Streaming potential of high-resistivity water in an insulating tube with a conducting wall layer

The quantity I want is the open-circuit voltage that a pressure-driven flow of nearly ion-free water builds up along a narrow insulating tube. For a tube much wider than the Debye length the result is

|V| = ε|ζ|ΔP / [η(κ + 2Ks/a)],

with ε the permittivity, ζ the zeta potential, ΔP the pressure drop, η the viscosity, κ the bulk conductivity, Ks the surface conductance and a the radius. I derive it with its sign, and then work out in what sense the wall term caps the voltage as κ falls.

1. Premises and conventions

The tube is straight and circular, with length L ≫ a, so I drop the end regions. The coordinate z runs downstream from 0 to L, and r is the distance from the axis.

P1. The flow is steady, laminar and fully developed: the velocity is u(r) along z. The liquid has constant η and ε and does not slip at r = a.

P2. The pressure falls along z at the uniform rate G = ΔP/L, with ΔP = P(0) − P(L) > 0.

P3. The electric potential is φ = ψ(r) − Ez, with uniform axial field E. I set ψ = 0 in neutral liquid of the bulk composition, and ψ(a) = ζ. The voltage is V = φ(L) − φ(0) = −EL, taken between the liquid at the two ends.

P4. The ions are monovalent, one positive and one negative species, each with number density n where ψ = 0 and both with the same diffusion coefficient D. They follow the Boltzmann distribution across the tube.

P5. The solid wall carries no current. A thin layer behind the no-slip surface may conduct along z with sheet conductance Ki ≥ 0. It does not move with the liquid.

P6. The circuit is open, so the net current through each cross-section is zero in the steady state.

I write e for the elementary charge, k for the Boltzmann constant and y = eψ/kT for the scaled potential. The bulk conductivity and the Debye length λ are

κ = 2ne²D/kT,   λ² = εkT/(2ne²).

Eliminating n gives a relation that I need later:

λ² = εD/κ.   (1)

Raising the resistivity therefore thickens the diffuse layer.

2. Velocity

The charge density follows from Poisson's equation. The axial field is uniform, so only ψ contributes:

ρ = −(ε/r) d(r ψ′)/dr.   (2)

A prime means d/dr. For a velocity u(r) along z the inertial term vanishes, and the axial force balance is

(η/r) d(r u′)/dr + G + ρE = 0.   (3)

The radial electric force is balanced by a pressure that depends on r alone, so it leaves G unchanged. Equation (3) is linear, and I split u into a pressure part and a field part.

Pressure part. With E = 0, one integration that is regular on the axis gives u′ = −Gr/(2η). No slip then gives

u₁ = G(a² − r²)/(4η).   (4)

Field part. With G = 0, inserting (2) in (3) gives η d(r u′)/dr = εE d(r ψ′)/dr. Regularity on the axis and no slip at the wall give

u₂ = (εE/η)(ψ − ζ).   (5)

3. Streaming current

The pressure part carries the current

I₁ = ∫₀ᵃ ρ u₁ 2πr dr = −2πε ∫₀ᵃ u₁ d(r ψ′)/dr dr.

I integrate by parts. The boundary term u₁ r ψ′ vanishes at r = 0 because of the factor r, and at r = a because of no slip. With u₁′ = −Gr/(2η),

I₁ = 2πε ∫₀ᵃ u₁′ r ψ′ dr = −(πεG/η) ∫₀ᵃ r² ψ′ dr.

A second integration by parts gives ∫₀ᵃ r²ψ′ dr = a²ζ − 2∫₀ᵃ rψ dr. With the area average ψ̄ = (2/a²)∫₀ᵃ rψ dr the current becomes

I₁ = −(πa²εG/η)(ζ − ψ̄).   (6)

No thin-layer assumption has entered. For negative ζ the mobile charge is positive, and (6) gives a positive current, directed downstream.

4. Bound on the average potential

I need to know how much ψ̄ matters. Poisson's equation with the Boltzmann distribution reads

(1/r) d(r y′)/dr = sinh(y)/λ².   (7)

Let Y = |y| and Y₀ = e|ζ|/kT. The solution keeps the sign of ζ: an interior extremum of the opposite sign would give the two sides of (7) opposite signs. So Y obeys (7) as well.

I compare Y with the solution of the linearised equation that has the same wall value:

Y_lin = Y₀ I₀(r/λ)/I₀(a/λ),

where I₀ and I₁ with an argument are modified Bessel functions. Let w = Y − Y_lin, which is zero at the wall. Because sinh Y ≥ Y,

(1/r) d(r w′)/dr ≥ w/λ².

At a positive interior maximum of w the left side could not be positive, while the right side would be. Hence w ≤ 0 everywhere, and Y ≤ Y_lin. Averaging Y_lin over the cross-section gives

0 ≤ ψ̄/ζ ≤ (2λ/a) I₁(a/λ)/I₀(a/λ) < 2λ/a.   (8)

The last step holds because I₀(x) − I₁(x) = (1/π)∫₀^π exp(x cos θ)(1 − cos θ) dθ > 0. For a ≫ λ I can therefore replace ζ − ψ̄ by ζ, with a relative error below 2λ/a.

5. Current driven by the field

The axial field drives three currents.

(i) Ion migration in the liquid. The two ion densities are n exp(−y) and n exp(y), so the local conductivity is κ cosh y. The densities do not vary along z, so there is no axial diffusion current.

(ii) Convection by u₂. The integration by parts of section 3, now with u₂′ = εEψ′/η, gives

∫₀ᵃ ρ u₂ 2πr dr = (2πε²E/η) ∫₀ᵃ r ψ′² dr.

This current has the sign of E, so it adds to conduction.

(iii) Conduction in the wall layer. Its width is the circumference, and its current is 2πa Ki E.

I collect everything beyond uniform bulk conduction in the surface conductance Ks:

I₂ = E(πa²κ + 2πa Ks),   (9)

Ks = Ki + Kd,

Kd = (κ/a) ∫₀ᵃ r(cosh y − 1) dr + (ε²/(ηa)) ∫₀ᵃ r ψ′² dr.   (10)

With this definition the electroosmotic convection is part of Ks, and I must not count it a second time.

6. Zero net current

The total current is I₁ + I₂. Setting it to zero with (6) and (9), and dividing by πa², gives

E(κ + 2Ks/a) = εG(ζ − ψ̄)/η.

The factor 2/a is the ratio of circumference to cross-sectional area. With V = −EL and G = ΔP/L the length cancels:

V = −ε(ζ − ψ̄)ΔP / [η(κ + 2Ks/a)].   (11)

For a ≫ λ, (8) removes ψ̄:

V = −εζΔP / [η(κ + 2Ks/a)].   (12)

The magnitude of (12) is the result stated at the start. For negative ζ the downstream end is positive.

7. Which part of Ks can cap the voltage

The diffuse part Kd depends on κ, so I evaluate it to leading order in λ/a. Let x = a − r be the distance from the wall. In the thin layer r/a → 1 and (7) becomes d²Y/dx² = sinh(Y)/λ². Multiplying by dY/dx and integrating from the neutral liquid gives

(dY/dx)² = (2/λ²)(cosh Y − 1),   dY/dx = −(2/λ) sinh(Y/2).

The first integral in (10) then needs

∫₀^∞ (cosh Y − 1) dx = λ ∫₀^{Y₀} sinh(Y/2) dY = 2λ[cosh(Y₀/2) − 1].

The second needs ∫₀^∞ (dY/dx)² dx, which is 2/λ² times the same integral, hence (4/λ)[cosh(Y₀/2) − 1]. Using (1) to combine the two,

Kd = 2κλ[cosh(Y₀/2) − 1](1 + m),   m = 2ε(kT/e)²/(ηD).   (13)

At fixed ζ, (1) makes Kd proportional to √κ, so it vanishes as κ → 0. Its share relative to the bulk is

2Kd/(aκ) = 4(λ/a)[cosh(Y₀/2) − 1](1 + m),

which is of order λ/a at fixed ζ. In the thin-layer limit the diffuse layer alone therefore leaves the growth as 1/κ in place. The cap needs a wall conductance Ki that stays finite as κ falls.

I now hold ζ and Ki > 0 fixed and vary κ. In (11), |ζ − ψ̄| ≤ |ζ| by the sign property of section 4, and κ + 2Ks/a > 2Ki/a. Hence

|V| < V_cap = ε|ζ|ΔP a/(2ηKi).   (14)

This bound does not need a ≫ λ.

The voltage comes close to V_cap in a window of conductivities. By (1), a ≫ λ means κ ≫ εD/a². Wall conduction dominates when κ ≪ 2Ki/a. Both hold together when

εD/a² ≪ κ ≪ 2Ki/a,   (15)

and this window exists if Ki ≫ εD/(2a).

Below the window the voltage drops again. Since Y ≤ Y₀, the right side of (7) is at most sinh(Y₀)/λ². Two integrations give

Y₀ − Y ≤ sinh(Y₀)(a² − r²)/(4λ²).

The area average of a² − r² is a²/2, so with (1)

1 − ψ̄/ζ ≤ [sinh(Y₀)/Y₀] κa²/(8εD).   (16)

The right side vanishes as κ → 0, while the denominator of (11) stays above 2ηKi/a. So V → 0 in that limit. V_cap is a ceiling and the plateau value inside window (15), not the value at κ = 0.

8. Numerical illustration: PTFE tube of 0.5 mm radius

I treat the PTFE tube as a model insulating tube, and the water as a model liquid. The given conditions are a = 0.5 mm, L = 1 m, ΔP = 1000 Pa, T = 298 K and a bulk conductivity κ = 5.5 × 10⁻⁶ S/m, which is a resistivity of 18.2 MΩ cm.

The assumed parameters are:

relative permittivity: 80
viscosity η: 0.001 Pa s
mass density: 1000 kg/m³
common ion diffusion coefficient D: 7 × 10⁻⁹ m²/s
zeta potential ζ: −50 mV
wall-layer conductance Ki: 1 × 10⁻⁹ S

The voltages below belong to this model and are not measured properties of PTFE or water.

Flow. Averaging (4) over the cross-section gives the mean speed U = a²ΔP/(8ηL) = 31.2 mm/s. The Reynolds number, density × U × 2a/η, is 31.2. Momentum diffuses across the radius in a time density × a²/η = 0.250 s, less than a hundredth of the transit time L/U = 32.0 s. This is consistent with P1.

Diffuse layer. Equation (1) gives λ = 949 nm. By (8), replacing ζ − ψ̄ by ζ changes the voltage by less than 0.38 percent.

Surface conductance. Equation (13) gives m = 0.133 and Kd = 6.07 × 10⁻¹² S, below one hundredth of Ki. The wall term is 2Ks/a = 4.02 × 10⁻⁶ S/m, and the sum is κ + 2Ks/a = 9.52 × 10⁻⁶ S/m.

Voltage. Equation (12) gives

V = 3.72 V, with the downstream end positive.

Without surface conduction the same formula would give 6.44 V. The ceiling (14) is V_cap = 8.85 V, so the tube stands at 42.0 percent of it.

Window (15) runs from εD/a² = 2.0 × 10⁻¹¹ S/m to 2Ki/a = 4.0 × 10⁻⁶ S/m. The given κ lies above the upper edge, so the voltage has not reached the plateau, but the wall already removes 42.3 percent of the voltage that bulk conduction alone would allow.

The plot below shows V from (12) against κ, with and without surface conduction, for a = 0.5 mm, ΔP = 1000 Pa, ζ = −50 mV and Ki = 1 × 10⁻⁹ S, and the other parameters as listed above. As κ falls, the bulk-only voltage keeps growing as 1/κ, while the voltage with the wall layer bends over and levels off just under V_cap. The whole range shown lies far above εD/a², so the drop below window (15) is not visible here.

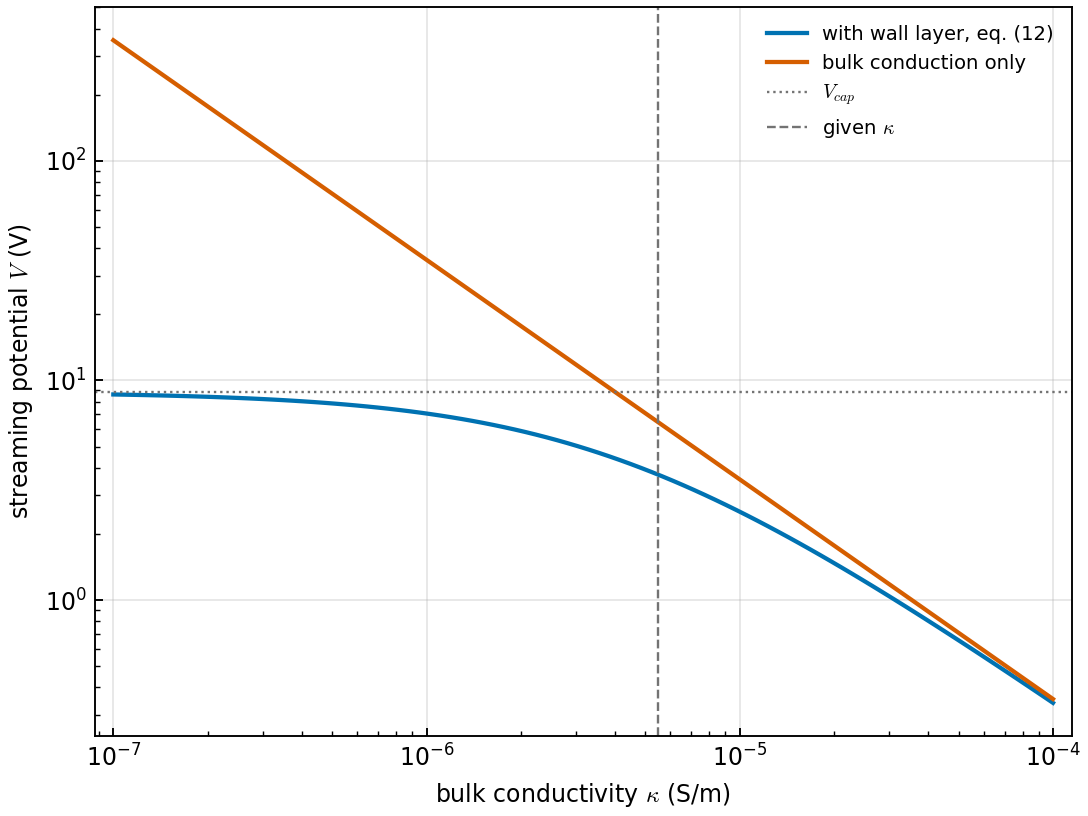

Open circuit. The resistance of the filled tube is

Rs = L/[πa²(κ + 2Ks/a)] = 1.34 × 10¹¹ Ω.

A meter of resistance Rm between the ends draws the current V/Rm. The balance I₁ = V/Rs + V/Rm lowers the voltage by the factor Rm/(Rm + Rs). To keep the loss at one percent, Rm has to be 99 Rs = 1.32 × 10¹³ Ω.